APPENDIX. TEMPERATURE COEFFICIENT OF NEAR-INFRARED ABSORPTION BY INDIRECT TRANSITIONS

1. Premises and conventions

The absorption coefficient α is the number of photons absorbed per unit volume and time, divided by the photon flux per unit area. Its temperature coefficient is the logarithmic derivative

β = d ln α / dT = (1/α) dα/dT,

taken at fixed photon energy hν and fixed pressure. A positive β means that absorption grows on heating. T is the absolute temperature, k the Boltzmann constant, and a prime denotes d/dT at fixed pressure, so that Eg′ contains both the thermal expansion and the electron-phonon part of the gap shift.

The derivation uses these premises.

(a) The semiconductor has an indirect gap Eg. The valence states are full and the conduction states are empty, so no reverse transitions are subtracted.

(b) Both band edges are parabolic. Electron and hole are free of each other, which excludes excitons.

(c) Each transition absorbs one photon and either absorbs or emits one phonon. All phonons that take part have the same energy Ep, which does not depend on T.

(d) The phonons are in equilibrium at the temperature T.

(e) Apart from the phonon occupation, the squared transition matrix element is the same constant for all pairs of states and for both kinds of transition. It does not depend on T, and neither do the effective masses.

Premise (e) is what is meant below by a constant prefactor. Section 7 derives a condition that it imposes.

2. From the transition rate to the quadratic law

Let u ≥ 0 be the energy of the initial valence state below the valence-band top, and w ≥ 0 the energy of the final conduction state above the conduction-band minimum. Energy conservation requires

hν + Ep = Eg + u + w   (phonon absorbed),
hν − Ep = Eg + u + w   (phonon emitted).

The phonon takes up the difference in wavevector between the two states. Every valence state can therefore be paired with every conduction state, and u and w are restricted by energy conservation alone.

For parabolic bands the densities of states per unit volume and energy are

g_v(u) = C_v √u,   g_c(w) = C_c √w,

with constants C_v and C_c that count all spin orientations and equivalent valleys. For a photon flux Φ and a crystal volume V, the squared matrix element, averaged over spins and valleys, is written as BΦn/V for phonon absorption and BΦ(n + 1)/V for phonon emission. Here B is the constant of premise (e), and the occupation factors are derived in section 3.

Fermi's golden rule gives the rate for each pair of states. Summing over pairs contributes a factor V², and dividing by V and Φ gives the absorption coefficient of the phonon-absorption branch:

α_a = (2π/ħ) B n ∫₀^∞ du ∫₀^∞ dw g_v(u) g_c(w) δ(Eg + u + w − hν − Ep).

Define the excess energies of the two branches,

Δ_a = hν − Eg + Ep,   Δ_e = hν − Eg − Ep.

For Δ_a > 0 the delta function sets w = Δ_a − u and limits u to the interval from 0 to Δ_a. What remains is

J(Δ_a) = ∫₀^Δ_a √u √(Δ_a − u) du.

The substitution u = Δ_a sin²θ gives du = 2Δ_a sinθ cosθ dθ, and hence

J(Δ_a) = 2Δ_a² ∫₀^(π/2) sin²θ cos²θ dθ
       = (Δ_a²/2) ∫₀^(π/2) sin²(2θ) dθ
       = πΔ_a²/8.

The emission branch follows in the same way, with Δ_e for Δ_a and n + 1 for n. With A = π²B C_v C_c/(4ħ), the two branches are

α_a = A n Δ_a²   for Δ_a > 0,
α_e = A (n + 1) Δ_e²   for Δ_e > 0.

Each branch vanishes when its excess energy is negative, because no pair of states then satisfies energy conservation.

3. The phonon occupation and its derivative

The coupling is linear in the lattice displacement, which contains one annihilation and one creation operator for each mode. For a mode holding N phonons, the squared matrix element of annihilation is proportional to N and that of creation to N + 1. Their thermal averages are n and n + 1, where n is the mean of N.

Put x = Ep/(kT). The probability of N phonons is proportional to exp(−Nx), and the normalising sum is

Z = Σ exp(−Nx) = 1/(1 − exp(−x)),   N = 0, 1, 2, …

Since differentiating with respect to x brings down a factor −N,

n = −d ln Z/dx = 1/(exp(x) − 1).

This is the Bose occupation at Ep. It follows that n + 1 = exp(x)/(exp(x) − 1), and therefore (n + 1)/n = exp(x).

Differentiation gives

dn/dx = −exp(x)/(exp(x) − 1)² = −n(n + 1).

With Ep constant, dx/dT = −Ep/(kT²). The chain rule then yields

dn/dT = n(n + 1) Ep/(kT²).

Dividing by n and by n + 1 in turn,

d ln n/dT = (n + 1) Ep/(kT²),
d ln(n + 1)/dT = n Ep/(kT²).

The factor n + 1 thus belongs to the derivative of the absorption branch, although the strength of that branch is proportional to n. For the emission branch the roles are exchanged.

4. Coefficients of the two branches

At fixed hν and constant Ep, both excess energies have the derivative −Eg′. The logarithm of α_a is

ln α_a = ln A + ln n + 2 ln Δ_a.

With A constant, its derivative is

β_a = −2Eg′/Δ_a + (n + 1) Ep/(kT²),   Δ_a = hν − Eg + Ep > 0.

The same steps for the emission branch give

β_e = −2Eg′/Δ_e + n Ep/(kT²),   Δ_e = hν − Eg − Ep > 0.

The first term in each line is the gap term. It is positive when the gap shrinks on heating, and its factor 2 is the exponent of the quadratic law. The second term is the phonon term, which is positive at every T > 0.

5. Coefficient of the total absorption

For hν > Eg + Ep both branches contribute, and α = α_a + α_e. Since dα_a/dT = α_a β_a and dα_e/dT = α_e β_e, the total coefficient is the mean of the branch coefficients, weighted by the absorption in each branch:

β = f β_a + (1 − f) β_e,   f = α_a/(α_a + α_e).

Inserting the branch strengths and (n + 1)/n = exp(x) gives

f = Δ_a² / [Δ_a² + exp(Ep/(kT)) Δ_e²].

The prefactor A has cancelled. Because 0 < f < 1, β lies between β_a and β_e, or equals both when they coincide.

A single expression follows with Δ = hν − Eg. The sums needed are

Δ_a² + Δ_e² = 2(Δ² + Ep²),
nΔ_a + (n + 1)Δ_e = (2n + 1)Δ − Ep,
nΔ_a² + (n + 1)Δ_e² = (2n + 1)(Δ² + Ep²) − 2ΔEp.

Differentiating α = A[nΔ_a² + (n + 1)Δ_e²] and dividing by α then gives β = P/Q, with

P = 2n(n + 1)(Δ² + Ep²) Ep/(kT²) − 2Eg′[(2n + 1)Δ − Ep],
Q = (2n + 1)(Δ² + Ep²) − 2ΔEp.

For Eg − Ep < hν < Eg + Ep the emission branch is closed and β = β_a. At the opening of the emission branch, β_e contains the divergent term −2Eg′/Δ_e. Its contribution to dα/dT, however, is −2(n + 1)A Eg′Δ_e, which tends to zero with Δ_e. The total coefficient is therefore continuous there.

6. Limits and comparison of the branches

In terms of x, the phonon terms are

(n + 1)Ep/(kT²) = (1/T) x/(1 − exp(−x)),
nEp/(kT²) = (1/T) x/(exp(x) − 1).

For x > 0, the inequality exp(x) > 1 + x makes the second term smaller than 1/T. The inequality 1 − exp(−x) < x makes the first term larger than 1/T. Both terms, multiplied by T, tend to 1 as x tends to zero. This is the classical limit, in which the occupation is proportional to T.

In the opposite limit, T → 0 at fixed Ep, the phonon term of the emission branch vanishes, because exp(−x) falls faster than any power of T. The phonon term of the absorption branch approaches Ep/(kT²) and grows without bound, but its weight f is then proportional to exp(−x). For Δ_e > 0 the product vanishes, and the total coefficient reduces to the gap term of the emission branch.

Subtracting the branch coefficients and using 1/Δ_e − 1/Δ_a = 2Ep/(Δ_a Δ_e) gives

β_e − β_a = Ep [−4Eg′/(Δ_a Δ_e) − 1/(kT²)].

For a shrinking gap, the emission branch thus has the larger coefficient when Δ_a Δ_e < −4Eg′kT². The absorption branch has the larger one when the inequality is reversed. Close to the emission threshold the gap term decides; farther above it, the phonon term does.

7. A condition for the constant prefactor

The constant B stands for a second-order amplitude, which contains an energy denominator. Consider the path in which the photon first lifts the electron vertically to a virtual state near a direct conduction-band minimum, and the phonon then carries it to the indirect minimum. Let E₀ be the direct gap, and let the direct minimum lie at the wavevector of the valence-band top. For an initial state at depth u, the virtual state lies at an energy w₀ ≥ 0 above the direct minimum. The denominator of this path is

D = E₀ + u + w₀ − hν.

In the absorption branch u runs from 0 to Δ_a. Across this range D changes from E₀ − hν to at least E₀ − hν + Δ_a. A constant denominator therefore requires

E₀ − hν ≫ Δ_a.

When this condition is not met, premise (e) defines a model whose temperature coefficient is that of sections 4 and 5. It does not then follow from the denominator of this path.

8. Response of a photodiode

Let light cross an absorbing layer of thickness d once. The fraction of the entering photons that is absorbed is

η = 1 − exp(−αd).

Suppose that the surface transmission, the thickness and the collected fraction of the generated carriers do not depend on T. At constant incident flux, the photocurrent is then proportional to η. With y = αd, so that dy/dT = yβ,

d ln η/dT = [exp(−y)/(1 − exp(−y))] dy/dT = β y/(exp(y) − 1).

The factor y/(exp(y) − 1) is below 1 for y > 0 and tends to 1 as y tends to zero. A thin layer thus passes the full coefficient of α on to the photocurrent, while a thicker layer passes on a smaller part.

9. Numerical illustration: germanium photodiode, indirect branch

The vacuum wavelength is 1600 nm and the temperature 300 K. The photon energy is hν = hc/λ = 0.7749 eV. The compiled fundamental gap of germanium is 0.66 eV at 300 K (Wing 2021), and the compiled direct gap is 0.8 eV at room temperature (Waroquiers 2013). The fundamental gap is the smaller of the two and is used as the indirect gap. The photon energy lies below the direct gap, and direct transitions are left out of the model.

Two further parameters are assumed: a phonon energy Ep = 28 meV and a gap slope Eg′ = −0.35 meV/K. They give

x = Ep/(kT) = 1.08
n = 0.512
Δ_a = 143 meV
Δ_e = 86.9 meV

Both excess energies are positive, so both branches are open. Their coefficients, in percent per kelvin, are

Absorption branch: gap term 0.490, phonon term 0.546, sum β_a = 1.04
Emission branch: gap term 0.806, phonon term 0.185, sum β_e = 0.990

The product Δ_a Δ_e is 0.0124 eV², which exceeds −4Eg′kT² = 0.0109 eV². By the criterion of section 6, the absorption branch has the larger coefficient, in agreement with the two sums.

The branch coefficients β_a and β_e are compared with the total coefficient β as functions of photon energy, with T = 300 K, Eg = 0.66 eV, Ep = 28 meV and Eg′ = −0.35 meV/K held fixed. The three curves meet at 0.768 eV: below this energy the emission branch has the larger coefficient, above it the absorption branch. The vertical line marks the photon energy of the example, which lies just above the crossing.

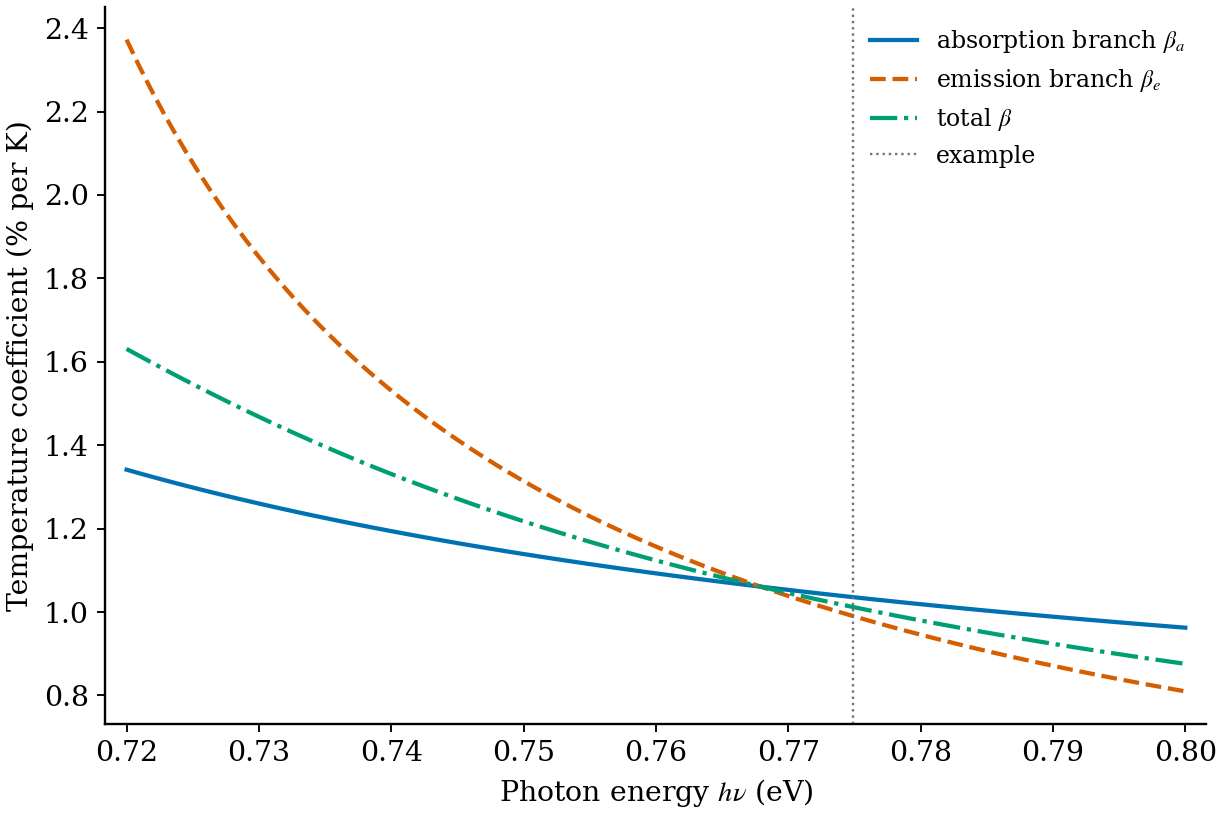

The absorption branch carries the fraction f = 0.478 of the total absorption. The weighted mean is

β = 1.01 percent per kelvin.

For a finite step from 300 K to 310 K, with the gap slope held constant, the branch formulas give a ratio of absorption coefficients of 1.105. The linear estimate 1 + β·(10 K) is 1.101. The finite ratio is larger, so over this step the absorption grows by more than its initial slope predicts.

For an assumed optical thickness αd = 0.5 at 300 K, the factor y/(exp(y) − 1) is 0.771. The photocurrent then rises by 0.780 percent per kelvin.

The condition of section 7 can be tested with the same values. The distance to the direct gap, E₀ − hν = 25 meV, is smaller than both Δ_a and Δ_e, so the condition is not met. The coefficients above are therefore those of the constant-prefactor model with the stated gap and assumed parameters, and not a prediction for the absorption of germanium at this wavelength.